# A broad SPS isotherm mistaken for repulsion

**The first attempt below is wrong:** it takes the width of an adsorption isotherm as proof of lateral repulsion.

## Model and readings

SPS, bis(3-sulfopropyl) disulfide, is written RS–SR. Let it adsorb reversibly on a model gold electrode with $M$ equivalent sites, each holding at most one particle. The solution is ideal and dilute, with SPS concentration $c$. The electrode potential, the supporting electrolyte and the temperature, $T$ = 298 K, are fixed.

With $N$ sites occupied, the coverage is $\theta=N/M$. Define $x=c/c_{1/2}$, where $c_{1/2}$ gives half coverage. These made-up readings describe the model electrode:

| $\theta$ | $x$ |
|---|---|
| 0.001 | 1.00 × 10⁻⁶ |
| 0.01 | 1.02 × 10⁻⁴ |
| 0.1 | 0.0123 |
| 0.25 | 0.111 |
| 1/2 | 1 |
| 0.75 | 9 |
| 0.9 | 81 |
| 0.99 | 9801 |

Give each adsorbed particle a binding free energy $\varepsilon$ and allow a mean-field interaction $W$, positive for repulsion. The layer's free energy is

$$G=N\varepsilon+\frac{WN^2}{2M}-k_BT\ln\binom{M}{N}.$$

For large $N$ and $M-N$, Stirling's formula gives the chemical potential $\mu_{\rm ads}=\partial G/\partial N$. With $g=W/k_BT$ and $L(\theta)=\ln[\theta/(1-\theta)]$, the layer and the dissolved SPS have

$$\mu_{\rm ads}=\varepsilon+k_BT\,[L(\theta)+g\theta],\qquad \mu_{\rm SPS}=\mu^\circ+k_BT\ln(c/c^\circ), \tag{1}$$

where $c^\circ$ is the standard concentration. Measure the isotherm's width by the ratio $B(p)=c(p)/c(1-p)$ of the concentrations that give coverages $p>1/2$ and $1-p$.

## The wrong attempt

"At equilibrium the chemical potentials are equal:

$$\mu_{\rm SPS}=\mu_{\rm ads}. \tag{2}$$

Inserting (1) and subtracting the same equation at half coverage gives a Frumkin isotherm,

$$\ln x=L(\theta)+g\left(\theta-\tfrac12\right). \tag{3}$$

Since $L(1-p)=-L(p)$,

$$\ln B=2L(p)+g(2p-1). \tag{4}$$

Without interaction, raising $\theta$ from 0.1 to 0.9 takes a concentration factor of 81. The readings need 6561, so the adsorbates must repel each other. Equation (4) gives $g$ = 5.49, or $W$ = 141 meV."

This **wrong** curve passes through the readings at $\theta$ = 0.1, 1/2 and 0.9.

> **Predict.** If $g$ is a constant of the layer, what should a different coverage window give?

## The symptom

It should give the same $g$. Applying (4) to three windows gives three values:

| Coverage window | $B$ | Fitted $g$ |
|---|---|---|
| 0.25 to 0.75 | 81 | 4.39 |
| 0.1 to 0.9 | 6561 | 5.49 |
| 0.01 to 0.99 | 9.61 × 10⁷ | 9.38 |

> **Predict.** Can any finite $g$ change the slope of $\ln\theta$ against $\ln c$ on a nearly empty surface?

It cannot. Differentiating (3) gives

$$\frac{d\ln\theta}{d\ln c}=\left[\frac{1}{1-\theta}+g\theta\right]^{-1}\longrightarrow 1\quad(\theta\to0).$$

Between $\theta$ = 0.001 and 0.01, the fitted curve has a mean slope of 0.975, whereas the readings give 0.498. The discrepancy persists where the interaction term $g\theta$ vanishes.

> **Predict.** Which line fixed the limiting slope at 1?

## The faulty line

It is (2), which assumes that one dissolved molecule becomes one adsorbed particle. Dissociation makes two thiolates on two vacant sites, each written $*$:

$$\mathrm{RS{-}SR}+2\,{*}\rightleftharpoons 2\,\mathrm{RS}{*}.$$

By missing the second particle, the attempt left $g$ to account for all the extra width.

## The mended derivation

Let the two thiolates occupy sites without remaining paired, so that (1) applies with $N$ counting thiolates. Adsorbing one molecule changes the total free energy by $2\mu_{\rm ads}-\mu_{\rm SPS}$. Equilibrium therefore requires

$$\mu_{\rm SPS}=2\mu_{\rm ads}.$$

Keep $g$ free, so that the readings decide its value. Inserting (1) gives

$$Kc=\left(\frac{\theta}{1-\theta}\right)^2e^{2g\theta},\qquad K=\frac{1}{c^\circ}\exp\frac{\mu^\circ-2\varepsilon}{k_BT},$$

and hence

$$\ln B=4L(p)+2g(2p-1). \tag{5}$$

> **Predict.** What does (5) give for $g$ in the three windows?

Each window has $\ln B=4L(p)$, so each gives $g=0$. The thiolates are independent, and

$$\boxed{\frac{\theta}{1-\theta}=(Kc)^{1/2}},\qquad K=\frac1{c_{1/2}}.$$

Going from $\theta$ = 0.1 to 0.9 multiplies $\theta/(1-\theta)$ by 81. The concentration must rise by the square of this factor, 6561. The logarithmic slope is $(1-\theta)/2$, which tends to 1/2 and accounts for the dilute readings.

The dissociative isotherm with $g=0$ passes through every reading in the logarithmic plot of $\theta$ against $x$. The wrong curve (3), with $g$ = 5.49, stays close to the readings between $\theta$ = 0.1 and 0.9, where it was fitted. On the dilute side it falls far below them, because its slope tends to 1 instead of 1/2.

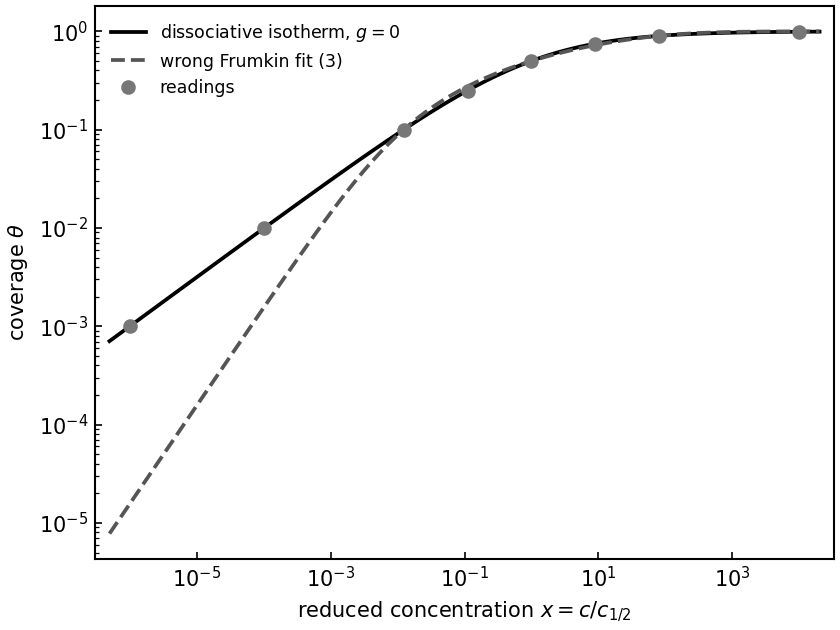

## The size of the error

Putting the true width $\ln B=4L(p)$ into (4) yields the spurious interaction

$$g_{\rm app}=\frac{2L(p)}{2p-1}=\frac{4\,\operatorname{artanh}u}{u},\qquad u=2p-1.$$

It tends to 4 for a narrow window and diverges as $p\to1$, which explains the drifting fit. For the model gold electrode, the attempt makes three errors:

- **Energy.** It reports a repulsion of 141 meV (13.6 kJ/mol), where the true value is zero.
- **Dilute coverage.** At $x$ = 1.02 × 10⁻⁴, solving (3) gives $\theta$ = 0.00157 instead of 0.01, too low by a factor of 6.4.
- **Dose near saturation.** For $\theta$ = 0.99 it prescribes $x$ = 1460 instead of 9801, too low by a factor of 6.7.

To test for repulsion within the dissociative model, plot $\ln c-2L(\theta)$ against $\theta$. The slope is $2g$, and for these readings the line is horizontal.